# A wrong absorption exponent for the Kondo quench, and its repair

**The attempt in lines (W1)–(W3) is wrong.** It leaves the optically added electron out of the charge that disturbs the Fermi sea, and so reaches a threshold exponent that lacks the excitonic term.

## Beside the model

**At "a dot coupled to a Fermi sea".** A self-assembled InGaAs dot is modelled by one orbital with spin $s=\pm$ and occupation $n_s=d_s^\dagger d_s$. Before and after the absorption of a photon the electrons have the Hamiltonians

$$H_i=\sum_s\Big(\varepsilon-\frac{sb}{2}\Big)n_s+Un_+n_-+\sum_{ks}\varepsilon_kc_{ks}^\dagger c_{ks}+V\sum_{ks}\big(d_s^\dagger c_{ks}+c_{ks}^\dagger d_s\big),$$

$$H_f=H_i-U_{eh}\,(n_++n_-).$$

Energies are measured from the Fermi level. The Zeeman energy $b=g\mu_BB\ge0$ acts on the dot alone, and $s=+$ labels the spin that it favours. The band is wide and flat, with density of states $\rho$ per spin, so the level has the half-width $\gamma=\pi\rho V^2$. The photon creates a hole and a dot electron whose spin $\sigma$ is selected by the polarisation. The hole is taken to be static, to live indefinitely and to act through the attraction $U_{eh}$ alone.

**At "the change of occupation".** Define $\Delta n_s=n_s^f-n_s^i$, the difference between the dot occupations in the ground states of $H_f$ and $H_i$. Both ground states are taken to be local Fermi liquids below an energy $\Lambda$. For a final Kondo state we set $\Lambda=k_BT_K$. By the Friedel sum rule for a wide flat band, the phase shift of spin $s$ at the Fermi level changes by $\pi\Delta n_s$.

**At "the absorption".** Let $\nu$ be the photon energy minus the threshold energy. At zero temperature the golden rule gives, up to a constant factor,

$$A_\sigma(\nu)=\sum_f\big|\langle f|d_\sigma^\dagger|G_i\rangle\big|^2\,\delta(\nu-E_f+E_0),$$

where $|G_i\rangle$ is the ground state of $H_i$, the $|f\rangle$ are eigenstates of $H_f$, and $E_0$ is the lowest of their energies $E_f$. Its Fourier transform is

$$C_\sigma(t)=\int_0^\infty A_\sigma(\nu)\,e^{-i\nu t/\hbar}\,d\nu=\langle G_i|d_\sigma\,e^{-i(H_f-E_0)t/\hbar}\,d_\sigma^\dagger|G_i\rangle. \tag{1}$$

For $X>0$ and a constant $Z$, Euler's integral for the gamma function gives the pair

$$A_\sigma=\frac{Z\,\nu^{X-1}e^{-\nu/\Lambda}}{\Gamma(X)\,\Lambda^X}\quad\Longleftrightarrow\quad C_\sigma=\frac{Z}{(1+i\Lambda t/\hbar)^X}. \tag{2}$$

A decay $t^{-X}$ therefore corresponds to an edge $\nu^{-\eta}$ with $\eta=1-X$. The value $\eta=0$ is a step. In the limit $\eta\to1$ the correlator stops decaying and the spectrum becomes the sharp line $Z\delta(\nu)$.

## Beside the wrong attempt

**At "by Anderson orthogonality".** The hole changes the phase shifts by $\pi\Delta n_s$. Anderson's theorem then says that the squared overlap of the two ground states, at equal electron numbers, falls with the number $N$ of electrons per spin as $N^{-\sum_s(\Delta n_s)^2}$. For $V\ne0$ and at long times, its time-dependent form is

$$\langle G_i|e^{-i(H_f-E_0)t/\hbar}|G_i\rangle\propto t^{-\sum_s(\Delta n_s)^2}. \tag{W1}$$

**At "the added electron supplies a constant" (wrong).** The operator $d_\sigma^\dagger$ acts once and at one place. The attempt concludes that it cannot affect long times, and writes

$$C_\sigma(t)\overset{\text{wrong}}{=}\text{const}\times\langle G_i|e^{-i(H_f-E_0)t/\hbar}|G_i\rangle. \tag{W2}$$

With (2) this gives the wrong exponent

$$\eta_{\rm w}=1-\sum_s(\Delta n_s)^2. \tag{W3}$$

For an empty dot quenched into the symmetric Kondo state at zero field, $\Delta n_+=\Delta n_-=1/2$ and $\eta_{\rm w}=1/2$. The mended derivation gives the same number, so this case cannot reveal the mistake.

## Beside the symptom

**At "switch off the hole".** Put $U_{eh}=0$ and $U=0$. Then $H_f=H_i$, both $\Delta n_s$ vanish, and (W3) gives $\eta_{\rm w}=1$, a sharp line. But this problem can be solved directly. The electron enters the unoccupied part of a Lorentzian level:

$$A_\sigma(\nu)=\frac{\gamma/\pi}{(\nu-\varepsilon+\sigma b/2)^2+\gamma^2},\qquad \nu>0.$$

This is finite and nonzero as $\nu\to0^+$. The edge is a step, with $\eta=0$.

**At "switch off the tunnelling".** Let $V\to0$ through nonzero values, with the levels placed so that in this limit the dot is empty at first and holds one electron of spin $\sigma$ in the final ground state. Now $\Delta n_\sigma\to1$ and $\Delta n_{-\sigma}\to0$, so (W3) gives $\eta_{\rm w}\to0$, a step. But in this limit $d_\sigma^\dagger|G_i\rangle$ is itself the final ground state, so $A_\sigma\to\delta(\nu)$.

The attempt has interchanged the two answers. It assigns a sharp line to a broadened level and a continuum to one whose width tends to zero.

## Beside the faulty line

**At (W2).** For $V\ne0$ and at long times, line (W1) is correct for the state $|G_i\rangle$. Line (W3) follows from (W1) and (W2). The fault lies in (W2). The state that evolves in (1) is $d_\sigma^\dagger|G_i\rangle$, which has one more electron of spin $\sigma$. Since $H_f$ conserves the total number of electrons of each spin, this charge persists at all times and has to be counted.

The quantity $\Delta n_s$ does not count it. That quantity compares the ground states of two Hamiltonians and contains no information on the operator applied at $t=0$.

## Beside the mended derivation

**At "the displaced charge".** Just after the absorption, the charge of spin $s$ in and around the dot is $n_s^i+\delta_{s\sigma}$, counted from the uniform sea. We take this region to relax to the final ground state, where the charge is $n_s^f$. By conservation, the charge that travels out into the sea is

$$q_s=n_s^i+\delta_{s\sigma}-n_s^f=\delta_{s\sigma}-\Delta n_s. \tag{3}$$

The hole calls for $\Delta n_s$ electrons, the photon delivers $\delta_{s\sigma}$, and the sea takes up the difference.

**At "a power law follows".** Below $\Lambda$, the incoming and outgoing waves of each spin form one chiral branch of free quasiparticles. In a finite system its levels have the spacing $\Delta_L$. The Fourier components of its density are $Q_j=\sqrt j\,\beta_j$ for $j=1,2,\dots$, where $\beta_j$ annihilates a boson of energy $j\Delta_L$.

At wavelengths longer than its own width, the outgoing charge is described as a displacement of these modes, that is, as a coherent state. A narrow lump of charge $q_s$ has $|\langle Q_j\rangle|=q_s$ in magnitude, so mode $j$ has the mean occupation $q_s^2/j$. We represent the width of the lump by a cutoff factor $e^{-j\Delta_L/\Lambda}$ on this occupation. For $t\gg\hbar/\Lambda$ the excitations above $\Lambda$ are represented by a constant weight $Z$.

A coherent state of mean occupation $\bar n$ in a mode of energy $E$ has the return amplitude $\exp[-\bar n(1-e^{-iEt/\hbar})]$. Multiply over modes and spins, put $X=\sum_sq_s^2$, and use $\sum_jz^j/j=-\ln(1-z)$:

$$\frac{C_\sigma}{Z}=\exp\Big[-X\sum_{j\ge1}\frac{e^{-j\Delta_L/\Lambda}}{j}\big(1-e^{-ij\Delta_Lt/\hbar}\big)\Big]=\left[\frac{1-e^{-\Delta_L/\Lambda}}{1-e^{-\Delta_L/\Lambda-i\Delta_Lt/\hbar}}\right]^X. \tag{4}$$

As $\Delta_L\to0$ this becomes $(1+i\Lambda t/\hbar)^{-X}$, the correlator in (2). Hence

$$\boxed{A_\sigma(\nu)\propto\nu^{-\eta_\sigma},\qquad\eta_\sigma=1-\sum_s(\delta_{s\sigma}-\Delta n_s)^2=2\Delta n_\sigma-\sum_s(\Delta n_s)^2.} \tag{5}$$

The term $2\Delta n_\sigma$ is the excitonic term. With the hole switched off, (5) gives the step, $\eta_\sigma=0$. In the limit $V\to0$ taken above, both $q_s$ tend to zero and it gives the sharp line. Both symptoms are gone.

**At "the excitonic term", by a second route.** The probability that no boson is excited is $(1-e^{-\Delta_L/\Lambda})^X$. At fixed bandwidth $\Delta_L\propto1/N$, so the weight of the lowest absorption line scales as $N^{-X}$. This can be checked with determinants.

Take a half-filled spinless band with levels $x_j=j$ in units of $\Delta_L$, of which $N$ are occupied. Let a potential $v$ on a local orbital $|0\rangle$ lower them to $y_k=k-a$, with $0<a<1$, so that $\Delta n=a$. The Schrödinger equation gives the overlap of final level $k$ with initial level $j$:

$$\langle k|j\rangle=\frac{v\,\langle k|0\rangle\langle0|j\rangle}{y_k-x_j}.$$

The overlap of the two ground states is the $N\times N$ determinant of these numbers. Adding an electron in $|0\rangle$ adds the row $k=N+1$ and the column $\langle k|0\rangle$. By Cauchy's determinant formula, the ratio of the larger determinant to the smaller is, up to a sign, $\langle N+1|0\rangle$ times

$$\prod_{k=1}^N\frac{y_{N+1}-y_k}{y_{N+1}-x_k}=\prod_{l=1}^N\frac{l}{l-a}=\frac{\Gamma(1-a)\,N!}{\Gamma(N+1-a)}\simeq\Gamma(1-a)\,N^a$$

for large $N$. The extended state at the Fermi level has $|\langle N+1|0\rangle|^2\propto1/N$. The squared ratio, which (W2) treats as a constant, thus scales as $N^{2a-1}$. Multiplying by Anderson's $N^{-a^2}$ gives $N^{-(1-a)^2}$, in agreement with (3).

**At "long times".** With $\Lambda=k_BT_K$, the correlator in (2) crosses over to its power law at $t\sim\hbar/k_BT_K$. In this description that is the time on which the outgoing charge separates from the dot and leaves the Kondo correlations behind.

At a temperature $k_BT\ll\Lambda$, thermal occupation of the modes multiplies the real part of each term in the exponent of (4) by $\coth(E/2k_BT)$, with $E=j\Delta_L$. In the continuum limit $C_\sigma$ acquires the factor

$$\exp\Big[-2X\int_0^\infty\frac{dE}{E}\,\frac{1-\cos(Et/\hbar)}{e^{E/k_BT}-1}\Big]=\Big(\frac{\theta}{\sinh\theta}\Big)^X,\qquad\theta=\frac{\pi k_BTt}{\hbar}.$$

This tends to 1 for $\theta\ll1$ and decays exponentially for $\theta\gg1$. The range of (5) is therefore $k_BT\ll\nu\ll k_BT_K$.

## Beside the size of the error

**At "one half in the symmetric case".** Subtracting (W3) from (5) gives

$$\eta_\sigma-\eta_{\rm w}=2\Delta n_\sigma-1. \tag{6}$$

The error vanishes precisely when $\Delta n_\sigma=1/2$. There the true outgoing charge is $+1/2$, the attempt uses $-1/2$, and squaring hides the sign.

**At "tunable by field".** Take the initial dot to be empty, $n_s^i=0$. Put the final dot in the Kondo regime, $U\gg\gamma$ and $U\gg b$, at the symmetric point $\varepsilon-U_{eh}=-U/2$. A particle–hole transformation combined with a spin flip leaves $H_f$ unchanged, so $n_+^f+n_-^f=1$ in any field. With the magnetisation $m=(n_+^f-n_-^f)/2$ we have $\Delta n_s=1/2+sm$, and

$$\eta_\sigma=\frac12+2\sigma m-2m^2,\qquad\eta_{\rm w}=\frac12-2m^2. \tag{7}$$

Both equal $1/2$ at $m=0$. The attempt loses the whole term linear in $m$. It also makes the ratio of the two polarisations independent of $\nu$, whereas (7) gives $A_+/A_-\propto\nu^{-4m}$, with each detuning measured from its own threshold.

**At "for the dot".** We fix the definition of $T_K$ by the zero-temperature response $m=b/(4k_BT_K)+O(b^3)$ and keep the linear term. Assume $T_K$ = 2 K and $g$ = 0.5. These are parameters of the model, and the numbers that follow are the model's. They give $k_BT_K$ = 0.172 meV and $\hbar/k_BT_K$ = 3.82 ps.

At $T$ = 0.01 K, where $k_BT$ = 8.6 × 10⁻⁴ meV, the detunings $\nu_1$ = 0.004 meV and $\nu_2$ = 0.04 meV lie between $k_BT$ and $k_BT_K$. A field of 1 T gives $b$ = 0.0289 meV and $m$ = 0.042. Then $\eta_+$ = 0.580 and $\eta_-$ = 0.413, while the attempt gives 0.496 for both. It is too low by 0.084 for one polarisation and too high by the same amount for the other.

By (6), the attempt underestimates the ratio $A_+(\nu_1)/A_+(\nu_2)$ by the factor $(\nu_2/\nu_1)^{2m}$ = 1.21, and overestimates the corresponding ratio for $A_-$ by that factor. From $\nu_2$ down to $\nu_1$ the polarisation ratio $A_+/A_-$ grows by a factor of 1.47, where the attempt predicts no change.

**At "stronger polarisation".** Equation (7) needs $m$ and not the linear law, so it can be tabulated against the magnetisation. The last column uses the same ratio $\nu_2/\nu_1$, with both detunings in the power-law range.

| $m$ | $\eta_+$ | $\eta_-$ | $\eta_{\rm w}$ (wrong) | error factor $(\nu_2/\nu_1)^{2m}$ |
|---|---|---|---|---|
| 0 | 1/2 | 1/2 | 1/2 | 1 |
| 0.1 | 0.680 | 0.280 | 0.480 | 1.58 |
| 0.25 | 0.875 | -0.125 | 0.375 | 3.16 |
| 0.4 | 0.980 | -0.620 | 0.180 | 6.31 |
| $\to1/2$ | 1 | −1 | 0 | 10 |

The exponent $\eta_-=1-2(1/2+m)^2$ changes sign at $m=(\sqrt2-1)/2$ = 0.207. Beyond this value the absorption into the disfavoured spin vanishes towards threshold, while (W3), which is positive for all $0\le m<1/2$, predicts a divergence.

The threshold exponents of (7) are plotted against the magnetisation $m$, for an initially empty dot and a final Kondo state at the symmetric point. All three start from $1/2$, but $\eta_+$ rises to 1 while $\eta_-$ falls through zero at $m$ = 0.207 and tends to $-1$. The wrong exponent $\eta_{\rm w}$ runs midway between them and misses each by $2m$.

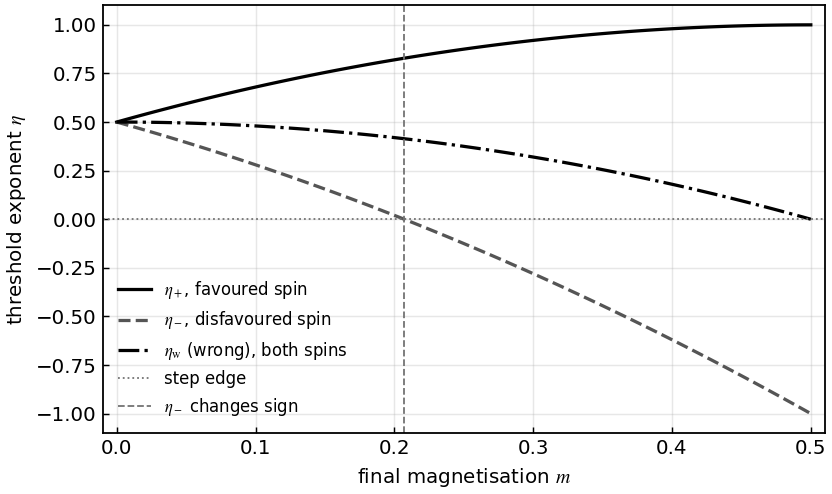

As $m\to1/2$, an electron added with the favoured spin is the one that the final ground state needs: both $q_s$ vanish and the edge sharpens into a line. An electron added with the other spin has to leave and be replaced, so $q_-=1$, $q_+=-1$ and $A_-\propto\nu$. The attempt predicts a step for both.